Appendix: Isothermal equation of state from the Mie (Born–Mie) potential

1. Result

Let the energy of a crystal per formula unit depend on the nearest-neighbour distance r as

E(r) = A/r^n − B/r^m, with A > 0, B > 0 and n > m > 0. (1)

Let V be the volume per formula unit, V₀ its value at zero pressure, y = V₀/V, and K₀ the bulk modulus at zero pressure. Then

P = [3K₀/(n − m)] [y^(1+n/3) − y^(1+m/3)], (2)

K₀′ = (n + m + 6)/3, K₀K₀″ = −(n + 3)(m + 3)/9, (3)

E_b = 9K₀V₀/(nm). (4)

Primes denote derivatives of the isothermal bulk modulus K with respect to pressure, taken in (3) at P = 0. E_b is the energy per formula unit that separates the crystal into the constituents whose energy at infinite distance is the zero of E. For an ionic crystal with m = 1 these constituents are free ions, so E_b is the lattice energy relative to ions and not the cohesive energy relative to neutral atoms.

2. Premises and conventions

(a) The crystal is deformed by uniform dilation or compression. Every interatomic distance is a fixed multiple of r, and V = g r³ with a constant g set by the structure.

(b) The Helmholtz energy per formula unit is F(V,T) = E(V) + f(T). The thermal part f does not depend on volume, and its heat capacity −T d²f/dT² is positive.

(c) Pressure is positive in compression: P = −(∂F/∂V)_T. The isothermal bulk modulus is K = −V(∂P/∂V)_T.

Premise (b) gives P = −dE/dV, so the pressure depends on volume alone. The entropy per formula unit is S = −df/dT. It depends on temperature alone and rises strictly with it, because the heat capacity is positive. A change at constant entropy is therefore also a change at constant temperature, and the adiabatic and isothermal bulk moduli of the model coincide.

The form (1) follows from pair terms. Suppose atoms i and j repel with energy λ_ij/r_ij^n. By premise (a), r_ij = p_ij r with fixed numbers p_ij, so each repulsive term equals (λ_ij/p_ij^n)/r^n. The sum per formula unit is A/r^n whenever the lattice sum converges. For terms of one sign in three dimensions it converges if n > 3. The same argument gives −B/r^m for the attraction. For m = 1 the terms are Coulomb energies of both signs, and their sum is specified in section 8.

3. Equilibrium distance and reduced energy

Differentiating (1) gives

dE/dr = −nA/r^(n+1) + mB/r^(m+1).

This vanishes at the distance r₀ defined by r₀^(n−m) = nA/(mB). At r₀ the two quantities nA/r₀^n and mB/r₀^m are equal. Call their common value W:

W = nA/r₀^n = mB/r₀^m > 0. (5)

Hence A = W r₀^n/n and B = W r₀^m/m, and the derivative becomes

dE/dr = (W/r) [(r₀/r)^m − (r₀/r)^n].

Since n > m, the bracket is negative for r < r₀ and positive for r > r₀. The energy thus has a single stationary point, and this point is its minimum.

Because V = g r³, the density ratio is y = V₀/V = (r₀/r)³, with V₀ = g r₀³. So r₀/r = y^(1/3), and substitution of A and B into (1) gives

E(y) = W [y^(n/3)/n − y^(m/3)/m]. (6)

4. Pressure

From V = V₀/y follows dV/dy = −V₀/y². The chain rule then gives

P = −dE/dV = −(dE/dy)/(dV/dy) = (y²/V₀) dE/dy.

Equation (6) yields

dE/dy = (W/3) [y^(n/3−1) − y^(m/3−1)].

Multiplication by y²/V₀ raises each exponent by two:

P = [W/(3V₀)] [y^(1+n/3) − y^(1+m/3)]. (7)

At y = 1 the bracket is zero, as the definition of V₀ requires. It remains to express W through the bulk modulus.

5. Bulk modulus and elimination of W

Since y is inversely proportional to V, −V d/dV = y d/dy. Introduce

α = 1 + n/3, β = 1 + m/3, C = W/(3V₀).

Then α > β > 1 and α − β = (n − m)/3. The pressure is P = C(y^α − y^β), and the bulk modulus is

K = y dP/dy = C(αy^α − βy^β). (8)

At y = 1 this gives

K₀ = C(α − β) = W(n − m)/(9V₀).

Solving for the two constants,

C = 3K₀/(n − m), W = 9K₀V₀/(n − m). (9)

Inserting C into P = C(y^α − y^β) gives the equation of state (2).

6. Pressure derivatives of the bulk modulus

Define, for j = 0, 1, 2, 3,

S_j = α^j y^α − β^j y^β.

The operation y d/dy multiplies y^α by α and y^β by β, so y dS_j/dy = S_(j+1). In this notation P = CS₀ and K = CS₁. Because y dP/dy = K, a derivative with respect to pressure is

d/dP = (1/K) y d/dy

at every y where K is not zero. The first derivative is

K′ = (y dK/dy)/K = S₂/S₁ = (α²y^α − β²y^β)/(αy^α − βy^β). (10)

At y = 1 it becomes (α² − β²)/(α − β) = α + β. Therefore

K₀′ = α + β = 2 + (n + m)/3 = (n + m + 6)/3.

For the second derivative, apply the same operation to S₂/S₁:

KK″ = y d(S₂/S₁)/dy = (S₃S₁ − S₂²)/S₁².

In the numerator the terms in y^(2α) cancel, since α³·α = (α²)². The terms in y^(2β) cancel likewise. The mixed terms give

S₃S₁ − S₂² = −(α³β + αβ³ − 2α²β²) y^(α+β) = −αβ(α − β)² y^(α+β).

Consequently

KK″ = −αβ(α − β)² y^(α+β)/(αy^α − βy^β)². (11)

At y = 1 the denominator equals (α − β)², so

K₀K₀″ = −αβ = −(n + 3)(m + 3)/9.

This completes (3). Equation (11) also shows that K″ is negative wherever K is positive: K′ falls as the pressure rises. In the limit y → ∞ the terms with y^α dominate (10), because α > β, and K′ tends to α = 1 + n/3. The repulsive exponent thus sets the limiting slope of K against P.

The relations (3) can be inverted. The numbers α and β have the sum K₀′ and the product −K₀K₀″, so they are the two roots of

t² − K₀′t − K₀K₀″ = 0.

The larger root gives n = 3(α − 1), and the smaller gives m = 3(β − 1). The values of K₀′ and of the product K₀K₀″ therefore determine both exponents of the model.

7. Binding energy and the limit under tension

As r → ∞, both terms of (1) vanish. The binding energy is then −E at y = 1. From (6) and (9),

E_b = W(1/m − 1/n) = W(n − m)/(nm) = 9K₀V₀/(nm),

which is (4). The same energy is the work done against the cohesive forces in expanding the crystal from V₀ to infinite volume:

E_b = −∫ P dV, with V running from V₀ to ∞.

The pressure in this integral is negative throughout, because y < 1 and α > β make y^α smaller than y^β.

The bulk modulus (8) vanishes where αy^α = βy^β. Division by αy^β gives y^(α−β) = β/α, and hence the density ratio

y_s = [(m + 3)/(n + 3)]^(3/(n−m)). (12)

This ratio lies below 1. For y > y_s the bulk modulus is positive, and for y < y_s it is negative. By dP/dy = K/y, the pressure increases strictly with y for y > y_s. Each pressure above P_s = P(y_s) thus belongs to one density ratio on this branch, and (2) can be inverted there. At y_s the relation y_s^α = (β/α)y_s^β applies, so that

P_s = [3K₀/(n − m)] y_s^β (β/α − 1).

With β/α − 1 = (m − n)/(n + 3) this becomes

P_s = −3K₀ y_s^(1+m/3)/(n + 3). (13)

P_s is the lowest pressure of the model, since P decreases with y below y_s and increases above it. Under a larger uniform tension the model has no equilibrium volume.

8. Ionic crystal of rock-salt structure

Take point ions of charge +e and −e on the sites of the rock-salt structure. The attraction then has m = 1, and its coefficient is fixed by electrostatics. Place one ion at the origin. The other ions sit at distances r√(i² + j² + k²), where i, j, k are integers that are not all zero. Their charge relative to the central ion has the sign (−1)^(i+j+k). The electrostatic energy of the central ion with all others is −Me²/(4πε₀r), where

M = −Σ (−1)^(i+j+k)/√(i² + j² + k²)

is the Madelung constant, and the sum is taken over expanding cubes centred on the ion. Each formula unit contains two ions with this same energy. Each pair is shared between two ions, which brings a factor 1/2, so the Coulomb energy per formula unit is −Me²/(4πε₀r), and

B = Me²/(4πε₀).

Benson's identity turns the sum into a rapidly convergent one:

M = 12π Σ sech²[(π/2)√(u² + v²)],

where u and v run over the positive odd integers. Its value is M = 1.74756.

For m = 1, equation (5) reads W = B/r₀. Together with (9) this gives B/r₀ = 9K₀V₀/(n − 1), and so

n = 1 + 9K₀V₀/U_M, with U_M = Me²/(4πε₀r₀). (14)

The repulsive exponent follows from the volume and the bulk modulus at zero pressure.

The cubic cell of edge a contains four formula units, and nearest neighbours are a/2 apart. Hence r₀ = a/2 and V₀ = a³/4 = 2r₀³. The bulk modulus follows from the elastic constants. An equal small strain ε along the three cube axes causes the normal stress (C₁₁ + 2C₁₂)ε on each cube face and the relative volume change 3ε. With pressure equal to minus this stress,

K₀ = (C₁₁ + 2C₁₂)/3. (15)

9. Numerical illustration: NaCl

The compiled lattice constant of NaCl at 300 K is a = 5.64 Å (Wikipedia). The compiled elastic constants at 300 K are C₁₁ = 49.5 GPa and C₁₂ = 13.11 GPa (X. Wang et al. 2016). They are taken here as the zero-pressure values of the model, with premise (b) and full ionic charges. By section 2, the model makes no distinction between adiabatic and isothermal elastic data in (15). All values derived below are those of the model.

The inputs give

r₀ = 2.82 Å,
V₀ = 44.9 Å³ per formula unit,
K₀ = 25.2 GPa,
9K₀V₀ = 63.6 eV,
U_M = 8.92 eV.

Equation (14) then yields the repulsive exponent

n = 1 + 9K₀V₀/U_M = 8.13,

which lies between 8 and 9. The lattice energy relative to free Na⁺ and Cl⁻ ions is

E_b = 9K₀V₀/n = 7.83 eV per formula unit.

Now compress the crystal to V/V₀ = 0.9, that is, y = 1.111. With m = 1 the equation of state is

P = [3K₀/(n − 1)] [y^(1+n/3) − y^(4/3)],

and the fitted exponent gives P = 3.48 GPa.

The table compares this result with the integer exponents 8 and 9 at the same K₀ and V₀. The column B/r₀ contains 9K₀V₀/(n − 1), the attraction that each exponent demands. The last column is the pressure at V/V₀ = 0.9.

n | K₀′ | K₀K₀″ | B/r₀ (eV) | E_b (eV) | P (GPa)
--- | --- | --- | --- | --- | ---
8 | 5 | −4.89 | 9.08 | 7.95 | 3.47
8.13 | 5.04 | −4.95 | 8.92 | 7.83 | 3.48
9 | 5.33 | −5.33 | 7.95 | 7.07 | 3.53

In the middle row B/r₀ equals the electrostatic value U_M. Because 9K₀V₀/(n − 1) decreases strictly with n, no other exponent meets this condition for the given K₀ and V₀. From n = 8 to n = 9 the pressure at this compression rises by 1.8 %, while the lattice energy falls by 11 %. At this compression the pressure is thus less sensitive to the repulsive exponent than the lattice energy is.

The volume ratio V/V₀ is varied in the plot of the pressure (2) for NaCl, with m = 1, n = 8.13 and K₀ = 25.2 GPa held fixed. On expansion the pressure falls through zero at V = V₀ to its minimum P_s = −3.83 GPa at V/V₀ = 1/y_s = 1.54, where the bulk modulus vanishes. Beyond this volume the pressure rises again towards zero, and the bulk modulus is negative.

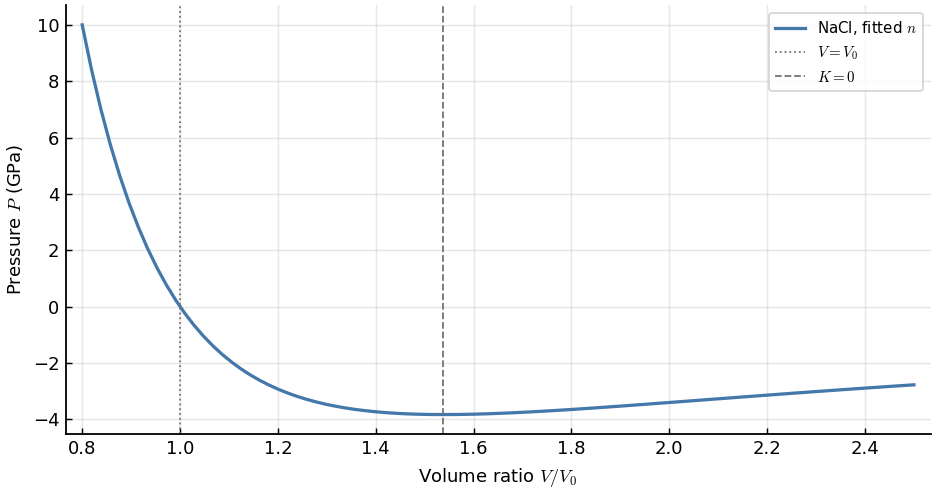

